# Spin-free cumulants for singlets and spin ensembles

## Premises and conventions

**P1. Orbitals.** The labels $p,q,r,s,t$ run over a finite set of orthonormal spatial orbitals, the same for both spins. The spin labels $\sigma,\tau$ take the values $\alpha$ ($m_\alpha=+\tfrac12$) and $\beta$ ($m_\beta=-\tfrac12$). Capitals $I,J,K,L$ denote spin orbitals such as $p\sigma$. The operators obey $a_I a_J^\dagger+a_J^\dagger a_I=\delta_{IJ}$ and $a_Ia_J+a_Ja_I=0$. In units of $\hbar$,

$$S_z=\sum_{t\sigma}m_\sigma\,a^\dagger_{t\sigma}a_{t\sigma},\qquad S_+=\sum_t a^\dagger_{t\alpha}a_{t\beta},\qquad S_-=S_+^\dagger .$$

**P2. State.** The orthonormal $N$-electron states $|S,M\rangle$, $M=-S,\dots,S$, are built from these orbitals, with any number of determinants, and form one spin multiplet:

$$S_z|S,M\rangle=M|S,M\rangle,\qquad S_+|S,M\rangle=c_M|S,M+1\rangle,\qquad S_-|S,M+1\rangle=c_M|S,M\rangle,$$

where $c_M=\sqrt{S(S+1)-M(M+1)}$. Averages are taken with equal weights:

$$\langle O\rangle=\operatorname{Tr}(\rho\,O),\qquad \rho=\frac1{2S+1}\sum_{M=-S}^{S}|S,M\rangle\langle S,M| .$$

For $S=0$ this is the expectation value in a pure singlet.

**Densities and cumulant.** Upper indices belong to creators and lower indices to annihilators:

$$\gamma^I_J=\langle a_I^\dagger a_J\rangle,\qquad \gamma^{IK}_{JL}=\langle a_I^\dagger a_K^\dagger a_La_J\rangle .$$

The two-particle cumulant is the two-particle density minus the antisymmetrized product of one-particle densities:

$$\lambda^{IK}_{JL}=\gamma^{IK}_{JL}-\gamma^I_J\gamma^K_L+\gamma^I_L\gamma^K_J . \tag{1}$$

**Spin-free quantities.** Indices in the same column share a spin, which is summed over:

$$E^p_q=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma},\qquad E^{pr}_{qs}=\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma},$$

$$\Gamma^p_q=\langle E^p_q\rangle,\qquad \Gamma^{pr}_{qs}=\langle E^{pr}_{qs}\rangle,\qquad \Lambda^{pr}_{qs}=\sum_{\sigma\tau}\lambda^{p\sigma\,r\tau}_{q\sigma\,s\tau}. \tag{2}$$

The aim is to express $\Lambda$ through the spin-free densities, and then to recover from $\Gamma^p_q$ and $\Lambda^{pr}_{qs}$ the contractions and every spin block of $\lambda$.

## Step 1. Commutators with the spin have zero average

By P2 the space spanned by the multiplet is mapped into itself by $S_z$, $S_+$ and $S_-$, and therefore by the three Hermitian components of the spin. A Hermitian operator that leaves a subspace invariant commutes with the projector onto that subspace. Since $\rho$ is this projector divided by $2S+1$, it commutes with $S_z$ and $S_\pm$. The cyclic property of the trace then gives, for any operator $O$,

$$\langle[S_k,O]\rangle=\operatorname{Tr}\big([\rho,S_k]\,O\big)=0,\qquad k=z,+,- . \tag{3}$$

The anticommutation rules of P1 give

$$[S_z,a^\dagger_{p\sigma}]=m_\sigma a^\dagger_{p\sigma},\qquad [S_z,a_{p\sigma}]=-m_\sigma a_{p\sigma},$$

$$[S_+,a^\dagger_{p\beta}]=a^\dagger_{p\alpha},\qquad [S_+,a_{p\alpha}]=-a_{p\beta},\qquad [S_+,a^\dagger_{p\alpha}]=[S_+,a_{p\beta}]=0. \tag{4}$$

A commutator with a product is evaluated factor by factor, using $[S_k,O_1O_2]=[S_k,O_1]O_2+O_1[S_k,O_2]$.

For a string $O$ of creators and annihilators this gives $[S_z,O]=\Delta m\,O$, where $\Delta m$ is the sum of $m_\sigma$ over the creators minus the sum over the annihilators. Equation (3) then yields the selection rule

$$\langle O\rangle=0\quad\text{if}\quad\Delta m\neq0 . \tag{5}$$

## Step 2. The spin-free densities do not depend on $M$

By (4), the $\alpha$ term of $E^p_q$ contributes $-a^\dagger_{p\alpha}a_{q\beta}$ to $[S_+,E^p_q]$, and the $\beta$ term contributes $+a^\dagger_{p\alpha}a_{q\beta}$. Hence $[S_+,E^p_q]=0$. Reordering the operators gives

$$E^{pr}_{qs}=E^p_qE^r_s-\delta_{qr}E^p_s,$$

so $E^{pr}_{qs}$ commutes with $S_+$ as well. Let $O$ be either of these operators and let $M<S$, so that $c_M\neq0$. Then

$$\langle S,M+1|O|S,M+1\rangle=\frac{\langle S,M+1|O\,S_+|S,M\rangle}{c_M}=\frac{\langle S,M+1|S_+O|S,M\rangle}{c_M}=\langle S,M|O|S,M\rangle .$$

Thus $\Gamma^p_q$ and $\Gamma^{pr}_{qs}$ of the ensemble can be computed from any one member of the multiplet, for instance the one with $M=S$.

## Step 3. One-particle density and contractions

Rule (5) removes the blocks $\gamma^{p\alpha}_{q\beta}$ and $\gamma^{p\beta}_{q\alpha}$. For the other two blocks, take $O=a^\dagger_{p\beta}a_{q\alpha}$ in (3). From (4),

$$[S_+,a^\dagger_{p\beta}a_{q\alpha}]=a^\dagger_{p\alpha}a_{q\alpha}-a^\dagger_{p\beta}a_{q\beta}.$$

The average of the left side vanishes, so the $\alpha$ and $\beta$ blocks are equal. Their sum is $\Gamma^p_q$, and therefore

$$\gamma^{p\sigma}_{q\tau}=\tfrac12\,\delta_{\sigma\tau}\,\Gamma^p_q . \tag{6}$$

Normal order with respect to $\rho$, written with braces, is defined for a pair of operators by subtracting its average. The subtracted number is the contraction:

$$a_I^\dagger a_J=\{a_I^\dagger a_J\}+\gamma^I_J,\qquad a_Ja_I^\dagger=\{a_Ja_I^\dagger\}+\eta^I_J,\qquad \eta^I_J=\langle a_Ja_I^\dagger\rangle .$$

The average of the anticommutator gives $\eta^I_J=\delta_{IJ}-\gamma^I_J$. With (6),

$$\eta^{p\sigma}_{q\tau}=\delta_{\sigma\tau}\left(\delta_{pq}-\tfrac12\Gamma^p_q\right). \tag{7}$$

As matrices over the spatial orbitals, the two contractions for either spin are $\Gamma/2$ and $1-\Gamma/2$.

## Step 4. Spin structure of the two-particle density

Fix $p,r,q,s$ and abbreviate

$$[\sigma\tau;\sigma'\tau']=\gamma^{p\sigma\,r\tau}_{q\sigma'\,s\tau'}=\langle a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau'}a_{q\sigma'}\rangle .$$

Of the sixteen blocks, rule (5) leaves the six with $m_\sigma+m_\tau=m_{\sigma'}+m_{\tau'}$. These are $[\alpha\alpha;\alpha\alpha]$, $[\beta\beta;\beta\beta]$ and the four blocks with one $\alpha$ and one $\beta$ on each side.

Relations among the six follow from (3) with $S_+$ and a string with $\Delta m=-1$. For the string with spins $(\alpha\beta;\alpha\alpha)$, equation (4) gives

$$[S_+,a^\dagger_{p\alpha}a^\dagger_{r\beta}a_{s\alpha}a_{q\alpha}]=a^\dagger_{p\alpha}a^\dagger_{r\alpha}a_{s\alpha}a_{q\alpha}-a^\dagger_{p\alpha}a^\dagger_{r\beta}a_{s\beta}a_{q\alpha}-a^\dagger_{p\alpha}a^\dagger_{r\beta}a_{s\alpha}a_{q\beta}.$$

Its average is the first relation below. The strings $(\beta\alpha;\alpha\alpha)$, $(\beta\beta;\alpha\beta)$ and $(\beta\beta;\beta\alpha)$ give the other three in the same way:

$$\begin{aligned}
[\alpha\alpha;\alpha\alpha]&=[\alpha\beta;\alpha\beta]+[\alpha\beta;\beta\alpha],\\
[\alpha\alpha;\alpha\alpha]&=[\beta\alpha;\alpha\beta]+[\beta\alpha;\beta\alpha],\\
[\beta\beta;\beta\beta]&=[\alpha\beta;\alpha\beta]+[\beta\alpha;\alpha\beta],\\
[\beta\beta;\beta\beta]&=[\alpha\beta;\beta\alpha]+[\beta\alpha;\beta\alpha].
\end{aligned}$$

The sum of the first two relations and the sum of the last two have the same right side, so $[\alpha\alpha;\alpha\alpha]=[\beta\beta;\beta\beta]$. Comparing the first relation with the third now gives $[\alpha\beta;\beta\alpha]=[\beta\alpha;\alpha\beta]$. Comparing the first with the fourth gives $[\alpha\beta;\alpha\beta]=[\beta\alpha;\beta\alpha]$. All sixteen blocks are therefore contained in

$$[\sigma\tau;\sigma'\tau']=[\alpha\beta;\alpha\beta]\,\delta_{\sigma\sigma'}\delta_{\tau\tau'}+[\alpha\beta;\beta\alpha]\,\delta_{\sigma\tau'}\delta_{\tau\sigma'} .$$

The two remaining blocks are linked by antisymmetry. Define $B^{pr}_{qs}=\gamma^{p\alpha\,r\beta}_{q\alpha\,s\beta}$. Interchanging the two annihilators gives

$$\gamma^{p\alpha\,r\beta}_{q\beta\,s\alpha}=-\gamma^{p\alpha\,r\beta}_{s\alpha\,q\beta}=-B^{pr}_{sq}.$$

One array of spatial indices thus determines the whole two-particle density:

$$\gamma^{p\sigma\,r\tau}_{q\sigma'\,s\tau'}=B^{pr}_{qs}\,\delta_{\sigma\sigma'}\delta_{\tau\tau'}-B^{pr}_{sq}\,\delta_{\sigma\tau'}\delta_{\tau\sigma'} . \tag{8}$$

## Step 5. The spin-free cumulant

By (6), the two products in (1) are

$$\gamma^{p\sigma}_{q\sigma'}\gamma^{r\tau}_{s\tau'}=\tfrac14\Gamma^p_q\Gamma^r_s\,\delta_{\sigma\sigma'}\delta_{\tau\tau'},\qquad \gamma^{p\sigma}_{s\tau'}\gamma^{r\tau}_{q\sigma'}=\tfrac14\Gamma^p_s\Gamma^r_q\,\delta_{\sigma\tau'}\delta_{\tau\sigma'} . \tag{9}$$

The spin sum in (2) sets $\sigma'=\sigma$ and $\tau'=\tau$. The two patterns of Kronecker symbols then give

$$\sum_{\sigma\tau}\delta_{\sigma\sigma}\delta_{\tau\tau}=4,\qquad \sum_{\sigma\tau}\delta_{\sigma\tau}\delta_{\tau\sigma}=2 . \tag{10}$$

The direct product acquires the weight $4\cdot\tfrac14=1$ and the exchange product the weight $2\cdot\tfrac14=\tfrac12$. The spin sum of (1) is therefore

$$\boxed{\Lambda^{pr}_{qs}=\Gamma^{pr}_{qs}-\Gamma^p_q\Gamma^r_s+\tfrac12\,\Gamma^p_s\Gamma^r_q} \tag{11}$$

By Step 2, the right side can be evaluated with any member of the multiplet.

## Step 6. Recovery of the spin-orbital cumulants

The products (9) carry the same two spin patterns as (8). Inserting both equations into (1) gives

$$\lambda^{p\sigma\,r\tau}_{q\sigma'\,s\tau'}=\chi^{pr}_{qs}\,\delta_{\sigma\sigma'}\delta_{\tau\tau'}-\chi^{pr}_{sq}\,\delta_{\sigma\tau'}\delta_{\tau\sigma'},\qquad \chi^{pr}_{qs}=B^{pr}_{qs}-\tfrac14\Gamma^p_q\Gamma^r_s . \tag{12}$$

Sum (12) over spins with (10), and write the result a second time with $q$ and $s$ interchanged:

$$\Lambda^{pr}_{qs}=4\chi^{pr}_{qs}-2\chi^{pr}_{sq},\qquad \Lambda^{pr}_{sq}=4\chi^{pr}_{sq}-2\chi^{pr}_{qs}.$$

Twice the first equation plus the second eliminates $\chi^{pr}_{sq}$, and the difference of the two equations gives the antisymmetric combination:

$$2\Lambda^{pr}_{qs}+\Lambda^{pr}_{sq}=6\chi^{pr}_{qs},\qquad \Lambda^{pr}_{qs}-\Lambda^{pr}_{sq}=6\left(\chi^{pr}_{qs}-\chi^{pr}_{sq}\right).$$

According to (12), $\chi^{pr}_{qs}$ is the opposite-spin block and $\chi^{pr}_{qs}-\chi^{pr}_{sq}$ is the same-spin block. Hence

$$\boxed{\lambda^{p\alpha\,r\beta}_{q\alpha\,s\beta}=\tfrac16\left(2\Lambda^{pr}_{qs}+\Lambda^{pr}_{sq}\right),\qquad \lambda^{p\alpha\,r\alpha}_{q\alpha\,s\alpha}=\tfrac16\left(\Lambda^{pr}_{qs}-\Lambda^{pr}_{sq}\right)} \tag{13}$$

The spin-exchanged block is $-\chi^{pr}_{sq}$, that is,

$$\lambda^{p\alpha\,r\beta}_{q\beta\,s\alpha}=-\tfrac16\left(\Lambda^{pr}_{qs}+2\Lambda^{pr}_{sq}\right).$$

Three more blocks follow by interchanging $\alpha$ and $\beta$ throughout, and the remaining ten vanish. Equations (6), (7), (11) and (13) are the required result. They hold under P1 and P2, that is, for a singlet or for the equally weighted ensemble of one multiplet, in a common set of spatial orbitals.

## Step 7. Consequences

**(a) Product of two normal-ordered operators.** The anticommutation rules give

$$a_I^\dagger a_Ja_K^\dagger a_L=\delta_{JK}\,a_I^\dagger a_L+a_I^\dagger a_K^\dagger a_La_J .$$

Take the average, subtract $\gamma^I_J\gamma^K_L$ and use (1):

$$\big\langle\{a_I^\dagger a_J\}\{a_K^\dagger a_L\}\big\rangle=\gamma^I_L\,\eta^K_J+\lambda^{IK}_{JL}.$$

With $\{E^p_q\}=E^p_q-\Gamma^p_q$, the spin sum of this equation is

$$\big\langle\{E^p_q\}\{E^r_s\}\big\rangle=2\left(\tfrac12\Gamma^p_s\right)\left(\delta_{rq}-\tfrac12\Gamma^r_q\right)+\Lambda^{pr}_{qs}. \tag{14}$$

In a diagram the two contraction lines form one closed loop. Each line conserves spin by (6) and (7), and the sum over the spin of the loop supplies the factor 2.

**(b) Partial trace.** An annihilator leaves $N-1$ electrons, so $\sum_rE^{pr}_{qr}$ acts on $N$-electron states as $(N-1)E^p_q$. Since $\sum_r\Gamma^r_r=N$, equation (11) gives

$$\sum_r\Lambda^{pr}_{qr}=-\Gamma^p_q+\tfrac12\sum_r\Gamma^p_r\Gamma^r_q . \tag{15}$$

**(c) Spin sum rule.** The numbers of electrons of each spin are $N_\alpha=N/2+S_z$ and $N_\beta=N/2-S_z$. The ensemble has $\langle S_z\rangle=0$, and the mean of $M^2$ over the multiplet is $S(S+1)/3$. From (1) and (6),

$$\sum_{pr}\lambda^{p\alpha\,r\beta}_{p\alpha\,r\beta}=\langle N_\alpha N_\beta\rangle-\langle N_\alpha\rangle\langle N_\beta\rangle=-\langle S_z^2\rangle=-\tfrac13S(S+1).$$

Inserting (13) on the left gives

$$S(S+1)=-\sum_{pr}\left(\Lambda^{pr}_{pr}+\tfrac12\Lambda^{pr}_{rp}\right). \tag{16}$$

An ensemble with $S>0$ therefore has a nonzero cumulant, even if its member with $M=S$ is a single determinant.

**(d) A single member of the multiplet.** Let $\gamma(M)$ and $\lambda(M)$ be formed with the pure state $|S,M\rangle$. This state is an eigenstate of $S_z$, so $\gamma(M)$ is diagonal in spin. Write its $\alpha$ and $\beta$ blocks as $(\Gamma+Q)/2$ and $(\Gamma-Q)/2$, which defines the spin density matrix $Q$. The spin sum of the exchange product is now $\tfrac12(\Gamma^p_s\Gamma^r_q+Q^p_sQ^r_q)$, while the other two terms of (1) have the same spin sums as before, by Step 2. Hence

$$\sum_{\sigma\tau}\lambda^{p\sigma\,r\tau}_{q\sigma\,s\tau}(M)=\Lambda^{pr}_{qs}+\tfrac12\,Q^p_sQ^r_q . \tag{17}$$

The spin-summed cumulant of one member equals that of the ensemble if and only if its spin density matrix vanishes.

## Illustration: the quartet of the nitrogen 2p shell

### Model and cumulants

The model consists of three electrons in three real orbitals $2p_x,2p_y,2p_z$, labelled $x,y,z$, with a common radial function. The closed shells are left out. Write

$$|\sigma_1\sigma_2\sigma_3\rangle=a^\dagger_{x\sigma_1}a^\dagger_{y\sigma_2}a^\dagger_{z\sigma_3}|0\rangle .$$

The determinant $|\alpha\alpha\alpha\rangle$ has $M=\tfrac32$ and is annihilated by $S_+$, so it has $S=\tfrac32$. Applying $S_-$ and normalizing gives

$$|\tfrac32,\tfrac12\rangle=\tfrac1{\sqrt3}\big(|\beta\alpha\alpha\rangle+|\alpha\beta\alpha\rangle+|\alpha\alpha\beta\rangle\big).$$

The members with $M=-\tfrac12$ and $M=-\tfrac32$ follow by interchanging $\alpha$ and $\beta$.

By Step 2 the spin-free densities can be read from $|\alpha\alpha\alpha\rangle$, in which each $\alpha$ orbital is filled and each $\beta$ orbital is empty:

$$\Gamma^p_q=\delta_{pq},\qquad \Gamma^{pr}_{qs}=\delta_{pq}\delta_{rs}-\delta_{ps}\delta_{rq}.$$

Both contractions, (6) and (7), equal $\tfrac12\delta_{pq}$ for either spin. Equations (11) and (13) give

$$\Lambda^{pr}_{qs}=-\tfrac12\,\delta_{ps}\delta_{rq}, \tag{18}$$

$$\lambda^{p\alpha\,r\beta}_{q\alpha\,s\beta}=-\tfrac1{12}\left(\delta_{pq}\delta_{rs}+2\delta_{ps}\delta_{rq}\right),\qquad \lambda^{p\alpha\,r\alpha}_{q\alpha\,s\alpha}=\tfrac1{12}\left(\delta_{pq}\delta_{rs}-\delta_{ps}\delta_{rq}\right). \tag{19}$$

### Direct check

The four members, in the order $M=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$, give the two-particle densities without use of (13). The first three rows below are probabilities that two spin orbitals are both occupied. The operator of the last row is $-(a^\dagger_{x\alpha}a_{x\beta})(a^\dagger_{y\beta}a_{y\alpha})$, which turns $|\beta\alpha\sigma\rangle$ into $-|\alpha\beta\sigma\rangle$.

| Element | Values in the four members | Average | Antisymmetrized product | Cumulant |
|---|---|---|---|---|
| $\gamma^{x\alpha\,y\alpha}_{x\alpha\,y\alpha}$ | $1,\ \tfrac13,\ 0,\ 0$ | $\tfrac13$ | $\tfrac14$ | $\tfrac1{12}$ |
| $\gamma^{x\alpha\,y\beta}_{x\alpha\,y\beta}$ | $0,\ \tfrac13,\ \tfrac13,\ 0$ | $\tfrac16$ | $\tfrac14$ | $-\tfrac1{12}$ |
| $\gamma^{x\alpha\,x\beta}_{x\alpha\,x\beta}$ | $0,\ 0,\ 0,\ 0$ | $0$ | $\tfrac14$ | $-\tfrac14$ |
| $\gamma^{x\alpha\,y\beta}_{y\alpha\,x\beta}$ | $0,\ -\tfrac13,\ -\tfrac13,\ 0$ | $-\tfrac16$ | $0$ | $-\tfrac16$ |

The last column agrees with (19). The relations of Step 7 are also satisfied:

- The right side of (14) is $\tfrac12\delta_{ps}\delta_{rq}-\tfrac12\delta_{ps}\delta_{rq}=0$. The left side vanishes because $E^r_s$ acts as $\delta_{rs}$ on $|\alpha\alpha\alpha\rangle$ and, commuting with $S_-$, on the whole quartet.
- Both sides of (15) equal $-\tfrac12\delta_{pq}$.
- Equation (16) gives $S(S+1)=\tfrac32+\tfrac94=\tfrac{15}4$.
- The member with $M=\tfrac32$ has $Q^p_q=\delta_{pq}$, so (17) gives zero, as Wick's theorem requires for a single determinant.

### Repulsion energy

Let $(pq|rs)$ be the Coulomb integral between the orbital products $\phi_p\phi_q$ of electron 1 and $\phi_r\phi_s$ of electron 2. With (11), the repulsion energy within the shell is

$$V=\tfrac12\sum_{pqrs}(pq|rs)\,\Gamma^{pr}_{qs}=\tfrac12\sum_{pqrs}(pq|rs)\left(\Gamma^p_q\Gamma^r_s-\tfrac12\Gamma^p_s\Gamma^r_q+\Lambda^{pr}_{qs}\right).$$

Define $D=\sum_{pr}(pp|rr)$ and $X=\sum_{pr}(pr|rp)$. With $\Gamma^p_q=\delta_{pq}$ and (18), the direct, exchange and cumulant terms are, in that order,

$$V=\tfrac12D-\tfrac14X-\tfrac14X=\tfrac12(D-X). \tag{20}$$

To evaluate $D$ and $X$, measure radii in bohr and let $u$ be the cosine of the angle between the two position vectors. The Laplace expansion is $1/r_{12}=\sum_k(r_<^k/r_>^{k+1})P_k(u)$, where $r_<$ and $r_>$ are the smaller and larger radius and $P_k$ is a Legendre polynomial. With the radial probability density $f$ and the hartree $E_h$, the Slater integrals are

$$F^k=E_h\int_0^\infty\!\!\int_0^\infty f(r_1)f(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,dr_1\,dr_2 .$$

The addition theorem for the real angular factors reads $\sum_pY_p(1)Y_p(2)=3u/4\pi$, and for coinciding directions it gives $\sum_pY_p^2=3/4\pi$. Integration over both directions reduces to $8\pi^2\int_{-1}^1du$. Therefore

$$D=\tfrac92\sum_kF^k\int_{-1}^1P_k\,du=9F^0,\qquad X=\tfrac92\sum_kF^k\int_{-1}^1u^2P_k\,du=3F^0+\tfrac65F^2,$$

and $V=3F^0-\tfrac35F^2$.

Take a Slater-type radial function, $f(r_1)=(2\zeta)^5r_1^4e^{-2\zeta r_1}/4!$, with an assumed exponent $\zeta$ = 2. The energies that follow belong to this model. The regions $r_1<r_2$ and $r_2<r_1$ contribute equally. Substituting $r_<=v\,r_>$ and using $\int_0^\infty r_>^8e^{-2\zeta(1+v)r_>}dr_>=8!/[2\zeta(1+v)]^9$ gives

$$F^k=\frac{8!}{4!\,3!}\,\zeta E_h\int_0^1\frac{v^{k+4}}{(1+v)^9}\,dv .$$

The values are $F^0$ = 19.771 eV and $F^2$ = 9.567 eV, so that $D$ = 177.937 eV and $X$ = 70.792 eV.

Equations (9) and (19) resolve each term of (20) by spin. There are two same-spin blocks and two opposite-spin blocks in the spin sum, and this factor 2 cancels the $\tfrac12$ in $V$. The direct product gives $D/4$ for each kind of pair, and the exchange product gives $-X/4$ for same-spin pairs. The cumulant gives $(D-X)/12$ for same-spin pairs and $-(D+2X)/12$ for opposite-spin pairs.

| Term | Same spin (eV) | Opposite spin (eV) | Total (eV) |
|---|---|---|---|
| Direct product | 44.484 | 44.484 | 88.968 |
| Exchange product | -17.698 | 0 | -17.698 |
| Cumulant | 8.929 | -26.627 | -17.698 |
| Sum | 35.715 | 17.857 | 53.572 |

The determinant $|\alpha\alpha\alpha\rangle$ has the same total repulsion, 53.572 eV, with zero cumulant and an exchange energy $-X/2$ = -35.396 eV. In the quartet ensemble the exchange product supplies half of that exchange energy, and the spin-free cumulant (18) supplies the other half, -17.698 eV.

The two halves move apart at a constant sum $-X/2$ as the spin density grows, as the figure shows for $Q^p_q=\kappa\,\delta_{pq}$ and $\zeta$ = 2. By Step 7(d), the exchange product contributes $-(1+\kappa^2)X/4$ to the repulsion energy and the spin-summed cumulant contributes $-(1-\kappa^2)X/4$. The ensemble lies at $\kappa=0$, where the curves meet, the member with $M=\tfrac12$ at $\kappa=\tfrac13$, and the determinant $|\alpha\alpha\alpha\rangle$ at $\kappa=1$, where the cumulant vanishes.

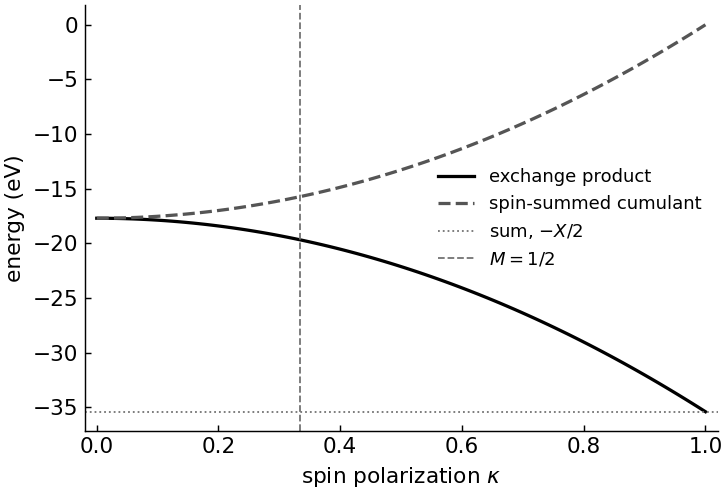

